# The small-fraction assumption in the square-root law for SiGe growth

In the model below, adding germane at fixed temperature and dichlorosilane pressure speeds up the deposition of silicon as well as adding germanium. The total growth rate then rises as the square root of the germane pressure, provided the germanium fraction is small. The first correction for a finite fraction has a simple form: half the germanium part of the growth rate.

## Premises and conventions

Growth rates count atoms per area and time. The film has the germanium atomic fraction $x$, and $p_G$ and $p_D$ are the partial pressures of germane and dichlorosilane. The model has two premises:

$$G_{Ge}=a\,p_G,\qquad \frac{x^2}{1-x}=K\,\frac{p_G}{p_D}.$$

At fixed temperature, $a$ and $K$ are constants. Since $x$ is the germanium share of the deposited atoms, the total rate is

$$G=\frac{G_{Ge}}{x}=\frac{a\,p_G}{x}.$$

The silicon part is $G_{Si}=(1-x)G$. Eliminating $p_G$ with the composition law gives

$$G_{Si}=\frac{a}{K}\,p_D\,x .$$

At fixed $p_D$, the silicon part is thus proportional to $x$.

## Where the assumption enters

Up to this point $x$ may have any value between 0 and 1. The square root appears when $1-x$ is replaced by 1 in the composition law. Then $x$ becomes

$$s=\sqrt{\frac{K p_G}{p_D}},$$

and the total rate becomes

$$G_0=\frac{a\,p_G}{s}=a\sqrt{\frac{p_G\,p_D}{K}} .$$

## The first correction

Now keep $1-x$. The composition law reads $x^2=s^2(1-x)$. Define $y=G/G_0=s/x$ and divide the law by $x^2$:

$$1=y^2-s\,y .$$

The positive root is

$$y=\frac{s}{2}+\sqrt{1+\frac{s^2}{4}}=1+\frac{s}{2}+\frac{s^2}{8}+\dots$$

The first correction to the rate is therefore $G_0\,s/2$. Because $G_0 s=a\,p_G$,

$$G=a\sqrt{\frac{p_G\,p_D}{K}}+\frac{a\,p_G}{2}+\dots$$

The factor one half comes from two contributions. The germanium part adds $a\,p_G$. The silicon part is lower than $G_0$, because $x=s-s^2/2+\dots$ gives

$$G_{Si}=\frac{a\,p_D}{K}\left(s-\frac{s^2}{2}+\dots\right)=G_0-\frac{a\,p_G}{2}+\dots$$

The sum leaves half the germanium part as the net gain.

The full composition law gives a higher total rate than the first correction, and both lie above the square-root law, as the plot of $G/G_0$ against $s$ shows. This ratio depends on $s$ alone, so no other parameter has to be fixed. The first correction follows the full curve closely at small $s$ and falls visibly below it towards $s=2$, where it gives 2 and the full law gives 2.41.

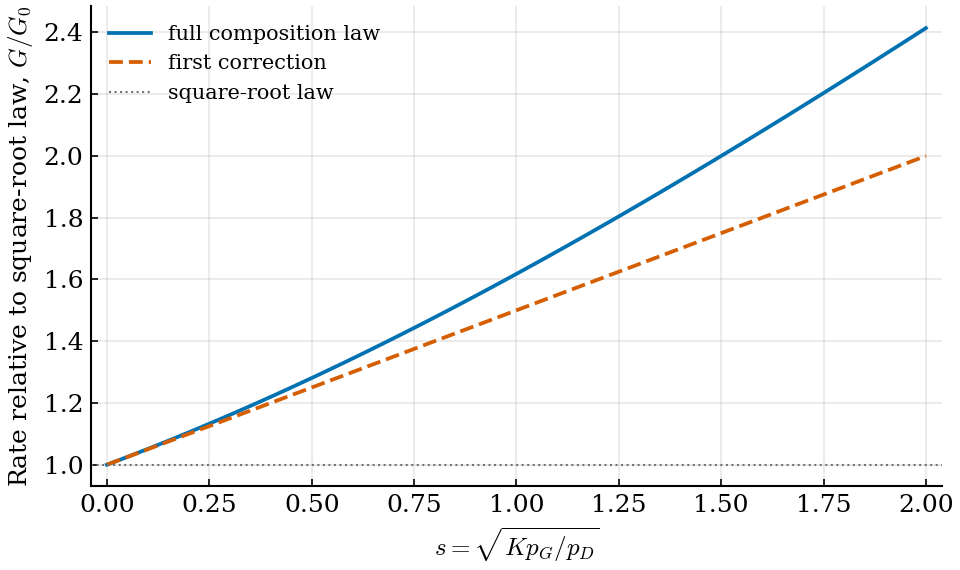

## Doubling the germane flow

Take a film with $x=$ 0.2 grown at 650 °C, and then double the germane flow. Temperature, total pressure and dichlorosilane flow stay fixed, and the carrier flow is reduced to keep the total flow constant. With inlet partial pressures used in the rate laws, $p_G$ doubles and $p_D$ is unchanged. The constants $a$ and $K$ keep their values, so they cancel from the ratio of the two rates.

The starting composition fixes $s_1=x_1/\sqrt{1-x_1}$. Doubling $p_G$ gives $s_2=\sqrt2\,s_1$, and the new fraction follows from $x_2=s_2/y(s_2)$.

| Quantity | Before | After doubling |
|---|---:|---:|
| Germanium fraction $x$ | 0.2 | 0.270 |
| Parameter $s$ | 0.224 | 0.316 |
| First correction to the rate, $s/2$, in percent of $G_0$ | 11.2 | 15.8 |
| Full correction, $y-1$, in percent of $G_0$ | 11.8 | 17.1 |

The enhancement is the ratio of the new rate to the old one:

$$E=\sqrt2\,\frac{y(\sqrt2\,s_1)}{y(s_1)}
=\sqrt2\left[1+\frac{\sqrt2-1}{2}\,s_1+\dots\right].$$

The correction to $E$ is smaller than the correction to either rate, since the two corrections partly cancel in the ratio.

- The square-root law gives $E=\sqrt2=$ 1.414.
- The first correction raises this by 4.63 percent, to 1.480.
- The full composition law gives 1.481.

The first correction thus supplies 98.6 percent of the model's departure from $\sqrt2$.

## What this does to a fitted exponent

The same effect appears as a change in the slope of $\ln G$ against $\ln p_G$. Differentiating the logarithm of the composition law at fixed $p_D$ gives

$$\frac{d\ln x}{d\ln p_G}=\frac{1-x}{2-x}.$$

Since $G=a\,p_G/x$, the local exponent is

$$\frac{d\ln G}{d\ln p_G}=1-\frac{1-x}{2-x}=\frac{1}{2-x}.$$

It tends to $1/2$ as $x\to0$. In the present case it rises from 0.556 before doubling to 0.578 afterwards. A fit across these two flows gives the mean exponent $\ln E/\ln2=$ 0.566, which lies between them. Within this model, an exponent above one half therefore follows from the finite germanium fraction, with no change in $a$ or $K$.